# Widen the range or repeat the readings?

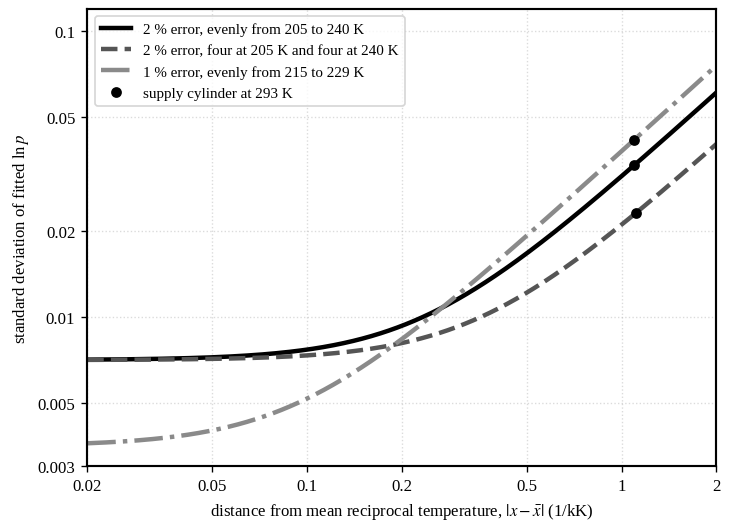

The vapour pressure of liquid ammonia is to be predicted at a supply cylinder from readings taken at lower temperatures. Each calculated curve describes a plan of eight readings with independent random errors, fitted by a straight line of $\ln p$ against $x=1000\ \mathrm{K}/T$. The mean of $x$ over the readings is $\bar x$.

You own the 1 % gauge and have used it as in the dash-dotted plan. At the cylinder you want the standard deviation achieved by the dashed plan.

1. You keep eight evenly spaced readings centred near 222 K. How wide must their temperature range be?
2. You keep the original range and repeat the whole set of eight. How many sets are needed in total?
3. Sketch how each remedy changes the dash-dotted curve. Which one also improves predictions at the centre of the data?

## Solution

For $n$ readings of error $s$, the variance of the fitted $\ln p$ is

$$\sigma^2=s^2\left[\frac1n+\frac{(x-\bar x)^2}{S_{xx}}\right],\qquad S_{xx}=\sum_i(x_i-\bar x)^2 .$$

The first term is the uncertainty of the line's height at $\bar x$, and sets the plateau on the left. The second comes from its slope, and gives the rising branch on the right.

**1. Widening.** The highest marker lies at about 0.042 and the lowest at about 0.023. Compare the left end of the dash-dotted curve with these heights: its square is only 2 to 3 % of the target variance, so the slope term decides. Over this modest temperature range, $\sqrt{S_{xx}}$ grows almost in proportion to the width, and the slope contribution falls as its inverse:

$$\Delta T\approx14\ \mathrm{K}\times\frac{0.042}{0.023}\approx26\ \mathrm{K}.$$

Readings from about 209 to 235 K will do.

**2. Repeating.** Repetition multiplies both $n$ and $S_{xx}$ by the number of sets, so the whole variance falls as its inverse:

$$N\approx\left(\frac{0.042}{0.023}\right)^2\approx3.3 .$$

Four complete sets are needed: 32 readings, where the wider range needs eight.

**3. The two sketches.** Repeating four times halves the standard deviation everywhere, so on the logarithmic axis the whole curve moves down rigidly. Widening leaves the plateau where it is and shifts the bend to the right by a factor of about 1.8; the rising branch then passes close to the lowest marker. Only repetition improves the prediction at the centre.

Both remedies reduce random error alone. In a rough ammonia model, curvature of the true law biases a line fitted evenly from 205 to 240 K by about 0.10 in $\ln p$ at the cylinder, more than any marker's height. Choosing between the remedies therefore settles the statistical part of the error budget; the curvature needs its own correction, or readings nearer 293 K.